# Coupled multipoles of two spins 1/2 and protected singlet order

## Premises

**Student:** Two spins 1/2 have four states, so their density matrix has sixteen entries. Why should one combination of them survive interactions that change the others?

**Lecturer:** We will construct that combination from four premises.

1. The spin operators, in units of $\hbar$, are $\mathbf I_1=\boldsymbol\sigma_1/2$ and $\mathbf I_2=\boldsymbol\sigma_2/2$. The Pauli matrices of one spin obey $\sigma_i\sigma_j=\delta_{ij}+i\epsilon_{ijk}\sigma_k$, and those of different spins commute. Repeated Cartesian indices are summed.
2. The spin state is a positive Hermitian operator $\rho$ of unit trace, with $\langle A\rangle=\mathrm{Tr}(\rho A)$. All other degrees of freedom, including the positions of the two particles, form the environment, which is traced out to give $\rho$.
3. A rotation acts on both spins together and is generated by $\mathbf F=\mathbf I_1+\mathbf I_2$. Clebsch–Gordan coefficients have Condon–Shortley phases.
4. Spins and environment together evolve unitarily, and both spins have the same gyromagnetic ratio $\gamma$.

Take the unit matrix or a Pauli matrix for each spin and multiply them. By premise 1 the sixteen products are orthogonal under the trace, each with squared norm 4. They therefore form a basis, and

$$\rho=\tfrac14\left(1+\mathbf a_1\cdot\boldsymbol\sigma_1+\mathbf a_2\cdot\boldsymbol\sigma_2+C_{ij}\,\sigma_{1i}\sigma_{2j}\right).\tag{1}$$

Taking the trace with each product identifies the polarisations $\mathbf a_1=\langle\boldsymbol\sigma_1\rangle$ and $\mathbf a_2=\langle\boldsymbol\sigma_2\rangle$ and the correlation tensor $C_{ij}=\langle\sigma_{1i}\sigma_{2j}\rangle$. These fifteen numbers are real because the products are Hermitian.

## The sixteen coupled operators

**Student:** Then I already have a complete basis. Why do I need another?

**Lecturer:** A rotation with matrix $R$ sends $C$ to $RCR^{\mathsf T}$ and mixes its nine entries. We want sets that do not mix with one another. Define the spherical components of any vector by $V_0=V_z$ and $V_{\pm1}=\mp(V_x\pm iV_y)/\sqrt2$. For one spin, the operators

$$t_{00}=\frac{1}{\sqrt2},\qquad t_{1q}=\frac{\sigma_q}{\sqrt2}$$

are spherical tensors of ranks 0 and 1, with $\mathrm{Tr}(t_{kq}^\dagger t_{k'q'})=\delta_{kk'}\delta_{qq'}$. Couple them as you would couple two angular momenta:

$$T(k_1k_2)_{KQ}=\sum_{q_1,q_2}\langle k_1q_1\,k_2q_2|KQ\rangle\;t_{k_1q_1}\otimes t_{k_2q_2}.\tag{2}$$

By the Clebsch–Gordan theorem, the operators with given $k_1$, $k_2$ and $K$ and with $Q=-K,\dots,K$ form an irreducible tensor of rank $K$. The coefficients form an orthogonal matrix, so the coupled operators are orthonormal too.

The pair $(k_1k_2)=(00)$ gives the single operator $T(00)_{00}=1/2$. The pairs $(10)$ and $(01)$ give three each, $\sigma_{1,Q}/2$ and $\sigma_{2,Q}/2$. The pair $(11)$ gives $K=0,1,2$, with $1+3+5=9$ operators. The total is sixteen. In this basis the expansion coefficients of $\rho$, called state multipoles, are $\mathrm{Tr}[\rho\,T(k_1k_2)_{KQ}^\dagger]$.

**Student:** Nine operators and nine entries of $C$ is just a count. Which entries belong to which rank?

**Lecturer:** Write $\mathbf w=\boldsymbol\sigma_1\times\boldsymbol\sigma_2$. Multiplying out the spherical components gives

$$\sigma_{1,\pm1}\,\sigma_{2,\mp1}=-\tfrac12\left(\sigma_{1x}\sigma_{2x}+\sigma_{1y}\sigma_{2y}\right)\pm\tfrac i2\,w_z .$$

For $Q=0$, order the terms as $(q_1,q_2)=(1,-1),(0,0),(-1,1)$. The coefficients in (2) are then $(1,-1,1)/\sqrt3$ for $K=0$, $(1,0,-1)/\sqrt2$ for $K=1$, and $(1,2,1)/\sqrt6$ for $K=2$. The two single-spin normalisations supply a factor $1/2$, so

$$T(11)_{00}=-\frac{\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2}{2\sqrt3},\qquad T(11)_{1Q}=\frac{i\,w_Q}{2\sqrt2},\qquad T(11)_{20}=\frac{3\sigma_{1z}\sigma_{2z}-\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2}{2\sqrt6}.\tag{3}$$

The middle formula holds for all $Q$ because both sides are rank-1 tensors that agree at $Q=0$. The remaining rank-2 operators have coefficients $1/\sqrt2$ and $1$:

$$T(11)_{2,\pm1}=\frac{\sigma_{1,\pm1}\sigma_{2,0}+\sigma_{1,0}\sigma_{2,\pm1}}{2\sqrt2},\qquad T(11)_{2,\pm2}=\frac{\sigma_{1,\pm1}\sigma_{2,\pm1}}{2}.\tag{4}$$

Now split $C$ into its trace, its antisymmetric part and its symmetric traceless part $D$:

$$C_{ij}=\frac{\tau}{3}\delta_{ij}+\frac12\epsilon_{ijk}v_k+D_{ij},\qquad \tau=\mathrm{Tr}\,C=\langle\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\rangle,\qquad \mathbf v=\langle\mathbf w\rangle .$$

Put $m_{KQ}=\langle T(11)_{KQ}^\dagger\rangle$. The expectation values of the adjoints of (3) and (4) are

$$m_{00}=-\frac{\tau}{2\sqrt3},\qquad m_{1Q}=-\frac{i\,v_Q^*}{2\sqrt2},\qquad m_{20}=\frac{\sqrt6}{4}D_{zz},$$

$$m_{2,\pm1}=\mp\frac{D_{xz}\mp iD_{yz}}{2},\qquad m_{2,\pm2}=\frac{D_{xx}-D_{yy}\mp2iD_{xy}}{4}.\tag{5}$$

Thus rank 0 is the trace of $C$, rank 1 its antisymmetric part, and rank 2 its symmetric traceless part.

## The singlet population

**Student:** The trace is a sum of three correlations, measured along three different axes. How can that be the population of one state?

**Lecturer:** Square the total spin:

$$\mathbf F^2=\tfrac32+2\,\mathbf I_1\cdot\mathbf I_2=\tfrac32+\tfrac12\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2 .$$

The singlet $|S\rangle=(|{\uparrow\downarrow}\rangle-|{\downarrow\uparrow}\rangle)/\sqrt2$ has $\mathbf F^2=0$. The triplet states $|{\uparrow\uparrow}\rangle$, $|T_0\rangle=(|{\uparrow\downarrow}\rangle+|{\downarrow\uparrow}\rangle)/\sqrt2$ and $|{\downarrow\downarrow}\rangle$ have $\mathbf F^2=2$. Hence $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$ equals $-3$ on the singlet and $+1$ on the triplet, and the two projectors are

$$P_S=\frac{1-\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2}{4}=\frac14-\mathbf I_1\cdot\mathbf I_2,\qquad P_T=1-P_S .$$

The singlet population is the expectation value of the first:

$$\boxed{p=\langle P_S\rangle=\frac{1-\mathrm{Tr}\,C}{4}}\tag{6}$$

No symmetry of the state was used, so (6) holds for every $\rho$.

**Student:** Each diagonal entry of $C$ can reach $+1$. If all three do, your population is $-1/2$.

**Lecturer:** They cannot do so together. The three products commute, and premise 1 gives $(\sigma_{1x}\sigma_{2x})(\sigma_{1y}\sigma_{2y})=-\sigma_{1z}\sigma_{2z}$. If two of them equal $+1$, the third equals $-1$. The eigenvalues of $\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2$ confine $\tau$ to $-3\le\tau\le1$, which is $0\le p\le1$.

Define the singlet order $\eta$ as the singlet population minus the mean population of the three triplet states. By (5) and (6),

$$\eta=p-\frac{1-p}{3}=-\frac{\tau}{3}=\frac{2}{\sqrt3}\,m_{00}.\tag{7}$$

Singlet order is therefore the rank-0 multipole of the correlation tensor, up to normalisation.

## Isotropic states and entanglement

**Student:** The singlet is entangled. Does any positive singlet order then make the pair entangled?

**Lecturer:** No, and we can locate the threshold. Call $\rho$ separable if it is a mixture, with non-negative weights, of products of single-spin density matrices. Call it entangled otherwise. Call it isotropic if every rotation leaves it unchanged.

An irreducible tensor with $K>0$ has no rotationally invariant combination of components. An isotropic state therefore has $\mathbf a_1=\mathbf a_2=\mathbf v=0$ and $D=0$, and (1) becomes

$$\rho_{\rm iso}=\frac14\left(1+\frac{\tau}{3}\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\right)=p\,P_S+\frac{1-p}{3}\,P_T.\tag{8}$$

Now consider a product state,

$$\rho=\tfrac14(1+\mathbf a_1\cdot\boldsymbol\sigma_1)(1+\mathbf a_2\cdot\boldsymbol\sigma_2).$$

Each single-spin factor has eigenvalues $(1\pm|\mathbf a|)/2$, so positivity requires $|\mathbf a_1|\le1$ and $|\mathbf a_2|\le1$. Here $C_{ij}=a_{1i}a_{2j}$, and the Cauchy–Schwarz inequality gives $\tau=\mathbf a_1\cdot\mathbf a_2\ge-1$. By (6), $p\le1/2$. Since $p$ is linear in $\rho$, mixtures of product states obey the same bound. Any state with $p>1/2$ is therefore entangled, whether isotropic or not.

**Student:** That proves one direction. An isotropic state below the threshold might still be entangled in a way that $p$ fails to detect.

**Lecturer:** We exclude that by building it from products. Let $\mathbf e$ run over the six unit vectors $\pm\hat{\mathbf x}$, $\pm\hat{\mathbf y}$, $\pm\hat{\mathbf z}$. Choose $\mathbf a_1=\mathbf e$ and $\mathbf a_2=\lambda\mathbf e$ with $-1\le\lambda\le1$, and mix the six product states equally. The linear terms cancel between opposite vectors, and the average of $e_ie_j$ is $\delta_{ij}/3$. Thus

$$\frac16\sum_{\mathbf e}\frac{(1+\mathbf e\cdot\boldsymbol\sigma_1)(1+\lambda\,\mathbf e\cdot\boldsymbol\sigma_2)}{4}=\frac14\left(1+\frac{\lambda}{3}\,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2\right).$$

This is (8) with $\tau=\lambda$, and the allowed values of $\lambda$ cover the whole interval $0\le p\le1/2$. Both directions are now proved:

$$\boxed{\rho_{\rm iso}\text{ is entangled if and only if }p>\tfrac12}\tag{9}$$

Equivalent conditions are $\tau<-1$ and $\eta>1/3$. Isotropic states with $0<\eta\le1/3$ have positive singlet order and are separable.

**Student:** Can I drop the word "isotropic" from (9)?

**Lecturer:** The state $|T_0\rangle$ shows that you cannot. It has $p=0$, yet $\sigma_{1z}|T_0\rangle=|S\rangle$. A unitary operation on one spin maps product states to product states and so preserves separability. The singlet has $p=1$ and is entangled, so $|T_0\rangle$ is entangled as well.

## Why singlet order is protected

**Student:** I can see why a common magnetic field leaves $p$ alone: it generates a rotation, and $P_S$ is a scalar. But the dipolar coupling is not a generator of rotations. Why should a scalar commute with it?

**Lecturer:** Spin exchange shows why. The operator

$$\Pi=P_T-P_S=\tfrac12+2\,\mathbf I_1\cdot\mathbf I_2$$

is $+1$ on the symmetric triplet states and $-1$ on the antisymmetric singlet. It therefore swaps the spins: $\Pi\boldsymbol\sigma_1\Pi=\boldsymbol\sigma_2$ and $\Pi^2=1$. Because $\Pi$, $P_S$ and $\mathbf I_1\cdot\mathbf I_2$ are linear functions of one another, an operator $A$ commutes with them if and only if it is exchange-even, meaning $\Pi A\Pi=A$.

Swap the labels in (3) and (4). The operators $T(11)_{00}$ and $T(11)_{2Q}$ are even, while $T(11)_{1Q}$ is odd because the cross product changes sign. The unit operator and $\mathbf I_1+\mathbf I_2$ are even, and $\mathbf I_1-\mathbf I_2$ is odd. The sixteen dimensions thus split into $1+5+1+3=10$ even ones and $3+3=6$ odd ones.

Now classify the interactions. For two point dipoles at separation $r>0$ along the unit vector $\mathbf n$, in SI units,

$$H_{dd}=\hbar\omega_d\left[\mathbf I_1\cdot\mathbf I_2-3(\mathbf I_1\cdot\mathbf n)(\mathbf I_2\cdot\mathbf n)\right]=\frac{\hbar\omega_d}{4}(\delta_{ij}-3n_in_j)\,\sigma_{1i}\sigma_{2j},$$

with $\omega_d=\mu_0\gamma^2\hbar/(4\pi r^3)$. The tensor $\delta_{ij}-3n_in_j$ is symmetric and traceless. Hence $H_{dd}$ is a combination of the $T(11)_{2Q}$ and is even for every $r$ and $\mathbf n$.

For fields $\mathbf B_1$ and $\mathbf B_2$ at the two spins, define the common field $\mathbf B=(\mathbf B_1+\mathbf B_2)/2$ and the difference field $\mathbf b=(\mathbf B_1-\mathbf B_2)/2$. The Zeeman energy is

$$H_Z=-\gamma\hbar\,(\mathbf B_1\cdot\mathbf I_1+\mathbf B_2\cdot\mathbf I_2)=-\gamma\hbar\,\mathbf B\cdot\mathbf F-\gamma\hbar\,\mathbf b\cdot(\mathbf I_1-\mathbf I_2).$$

Its common-field term is even. We have shown that

$$\boxed{[\mathbf I_1\cdot\mathbf I_2,\,H_{dd}]=0,\qquad[\mathbf I_1\cdot\mathbf I_2,\,\mathbf B\cdot\mathbf F]=0}\tag{10}$$

**Student:** Those are statements about fixed Hamiltonians. Relaxation involves fluctuating fields and a moving molecule. Could $p$ not leak away at second order?

**Lecturer:** Include the motion in the Hamiltonian:

$$H(t)=H_{\rm env}(t)+\sum_\alpha A_\alpha\otimes G_\alpha(t).$$

Here $H_{\rm env}$ and the $G_\alpha$ act on the environment, and the $A_\alpha$ are exchange-even spin operators. The $G_\alpha$ may contain $r$, $\mathbf n$ and $\mathbf B$ as operators, and they need not commute with one another. The projector $P_S$ commutes with every $A_\alpha$ and with every environment operator. By premise 4, with the expectation value taken in the joint state,

$$\frac{dp}{dt}=\frac{i}{\hbar}\langle[H(t),P_S]\rangle=0.\tag{11}$$

We made no expansion in the coupling and no assumption about correlation times or the initial state. If the fields are classical random functions, (11) holds for each history and hence for their average. The intra-pair dipolar coupling and common fields therefore do not relax $p$ or $\eta$.

**Student:** Perhaps your argument proves too much. Does the dipolar coupling change anything at all?

**Lecturer:** It changes the polarisation. Hold $r$ fixed and $\mathbf n$ along $x$, with no field, and start from $|{\uparrow\uparrow}\rangle$. On the pair $|{\uparrow\uparrow}\rangle$, $|{\downarrow\downarrow}\rangle$, the Hamiltonian $H_{dd}$ has diagonal elements $\hbar\omega_d/4$ and off-diagonal elements $-3\hbar\omega_d/4$. Up to a phase, the state becomes

$$\cos(3\omega_dt/4)\,|{\uparrow\uparrow}\rangle+i\sin(3\omega_dt/4)\,|{\downarrow\downarrow}\rangle ,$$

so $\langle F_z\rangle=\cos(3\omega_dt/2)$. Population moves within the triplet while $p$ stays fixed.

**Student:** Then what does change $p$?

**Lecturer:** By (11), the Hamiltonian must contain an exchange-odd term, such as the difference field. Premise 1 gives

$$[\boldsymbol\sigma_1,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2]=-2i\,\mathbf w,\qquad[\boldsymbol\sigma_2,\boldsymbol\sigma_1\cdot\boldsymbol\sigma_2]=+2i\,\mathbf w .$$

Their sum vanishes, as (10) requires. Their difference gives $[\mathbf I_1-\mathbf I_2,P_S]=i\mathbf w/2$. Adding $-\gamma\hbar\,\mathbf b\cdot(\mathbf I_1-\mathbf I_2)$ to the Hamiltonian therefore replaces (11) by

$$\frac{dp}{dt}=\frac{\gamma}{2}\,\langle\mathbf b\cdot\mathbf w\rangle.\tag{12}$$

For a prescribed classical field this is $\gamma\,\mathbf b\cdot\mathbf v/2$, so the difference field couples the rank-0 part of $C$ to its rank-1 part.

As a check, let a constant $\mathbf b=b\hat{\mathbf z}$ act alone. The operator $I_{1z}-I_{2z}$ interchanges $|S\rangle$ and $|T_0\rangle$, so an initial singlet becomes $\cos(\gamma bt)|S\rangle+i\sin(\gamma bt)|T_0\rangle$. Then $p=\cos^2(\gamma bt)$. Since $w_z|S\rangle=-2i|T_0\rangle$, we also have $v_z=-2\sin(2\gamma bt)$, and these two results satisfy (12).

## Numerical illustration: a model of H₂ enclosed in C₆₀

**Student:** How would a hydrogen molecule in a cage acquire singlet order, if these couplings cannot create it?

**Lecturer:** Through its preparation. Model the molecule as a rigid rotor in a spherical cage, with energies $\varepsilon J(J+1)$ and an assumed rotational constant $\varepsilon$ of 7.5 meV. The numbers that follow belong to this model. Take the state of the electrons, the bond and the centre of mass to be symmetric under exchange of the protons and independent of the orientation.

The protons are identical spin-1/2 fermions, so the total state is antisymmetric under their exchange. Exchanging their positions sends $\mathbf n$ to $-\mathbf n$ and multiplies a rotor state by $(-1)^J$. Even $J$ must therefore accompany the singlet, and odd $J$ the triplet.

Prepare the molecule in the Gibbs state over all allowed levels at temperature $T$, with no spin-dependent energies in the weights. By (11), reaching that state from a different $p$ requires an exchange-odd coupling during the preparation. With $\xi=\varepsilon/(k_BT)$, define

$$Z_e=\sum_{J\ \rm even}(2{J}+1)\,e^{-\xi J(J+1)},\qquad Z_o=\sum_{J\ \rm odd}(2{J}+1)\,e^{-\xi J(J+1)}.$$

Tracing over the rotor states gives

$$\rho=\frac{Z_eP_S+Z_oP_T}{Z_e+3Z_o},\qquad p=\frac{Z_e}{Z_e+3Z_o},\qquad\eta=\frac{Z_e-Z_o}{Z_e+3Z_o}.\tag{13}$$

This state has the isotropic form (8), so criterion (9) applies.

**Student:** The protons are identical. What does "entangled" mean when I cannot tell them apart?

**Lecturer:** The labels 1 and 2 denote the two arguments of the antisymmetric wavefunction. Tracing out the positions leaves the matrix (13), and "entangled" here means that this matrix is not separable in the sense defined above. With the sums carried through $J$ = 21, the two temperatures we shall use give:

| $T$ (K) | $Z_e$ | $Z_o$ | $p$ | $\mathrm{Tr}\,C$ | $\eta$ | Spin state |
|---|---|---|---|---|---|---|
| 40 | 1.000 | 0.03865 | 0.896 | −2.58 | 0.861 | entangled |
| 300 | 1.904 | 1.897 | 0.251 | −0.00306 | 0.00102 | separable |

The threshold $p=1/2$ requires $Z_e=3Z_o$, which has a root between these temperatures at 79.5 K. Keeping just $J=0$ and $J=1$ reduces that equation to $9e^{-2\xi}=1$, whose solution $T=2\varepsilon/(k_B\ln9)$ is 79.2 K.

The preparation temperature $T$ sets the singlet population (13), plotted here at fixed $\varepsilon$ = 7.5 meV. As $T$ rises, $p$ falls from 1, crosses the entanglement threshold $1/2$ at 79.5 K and approaches $1/4$, where the singlet order vanishes. Keeping just $J=0$ and $J=1$ locates the crossing well, but in a warm cage it wrongly takes $p$ below $1/4$.

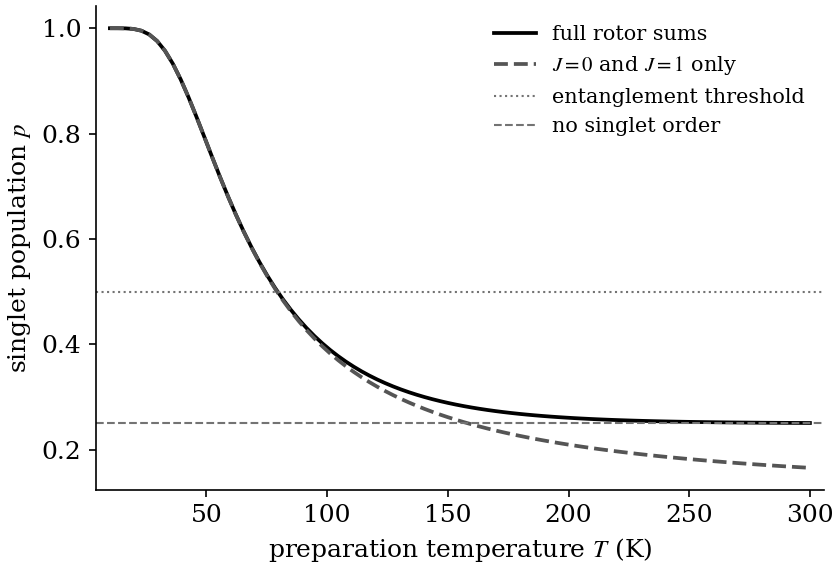

Now prepare the molecule at 40 K, remove the exchange-odd coupling, and warm the cage to 300 K. Let the remaining spin interactions be $H_{dd}$, common fields, and a spin–rotation term proportional to $\mathbf J\cdot\mathbf F$, where $\mathbf J$ is the rotor's angular momentum. That last term is a common field with an operator value, so (11) covers it.

**Student:** The warm cage can still push on the rotor. Why can it not drive $J=0$ to $J=1$ and destroy the singlet that way?

**Lecturer:** A spin-independent potential is symmetric in the positions of identical protons. It is therefore even in $\mathbf n$ and connects levels of the same parity of $J$. A difference field changes sign when the positions are exchanged, so it can change the parity of $J$ together with the spin symmetry, but we have removed it.

Equation (11) then keeps the singlet population at 0.896, although its equilibrium value in the warm cage is 0.251. The singlet order stays at 0.861, against an equilibrium value of 0.00102. The even couplings may polarise or align the triplet, but $p>1/2$ implies entanglement without isotropy. The model's spin state therefore remains entangled at 300 K for as long as its spin couplings are exchange-even.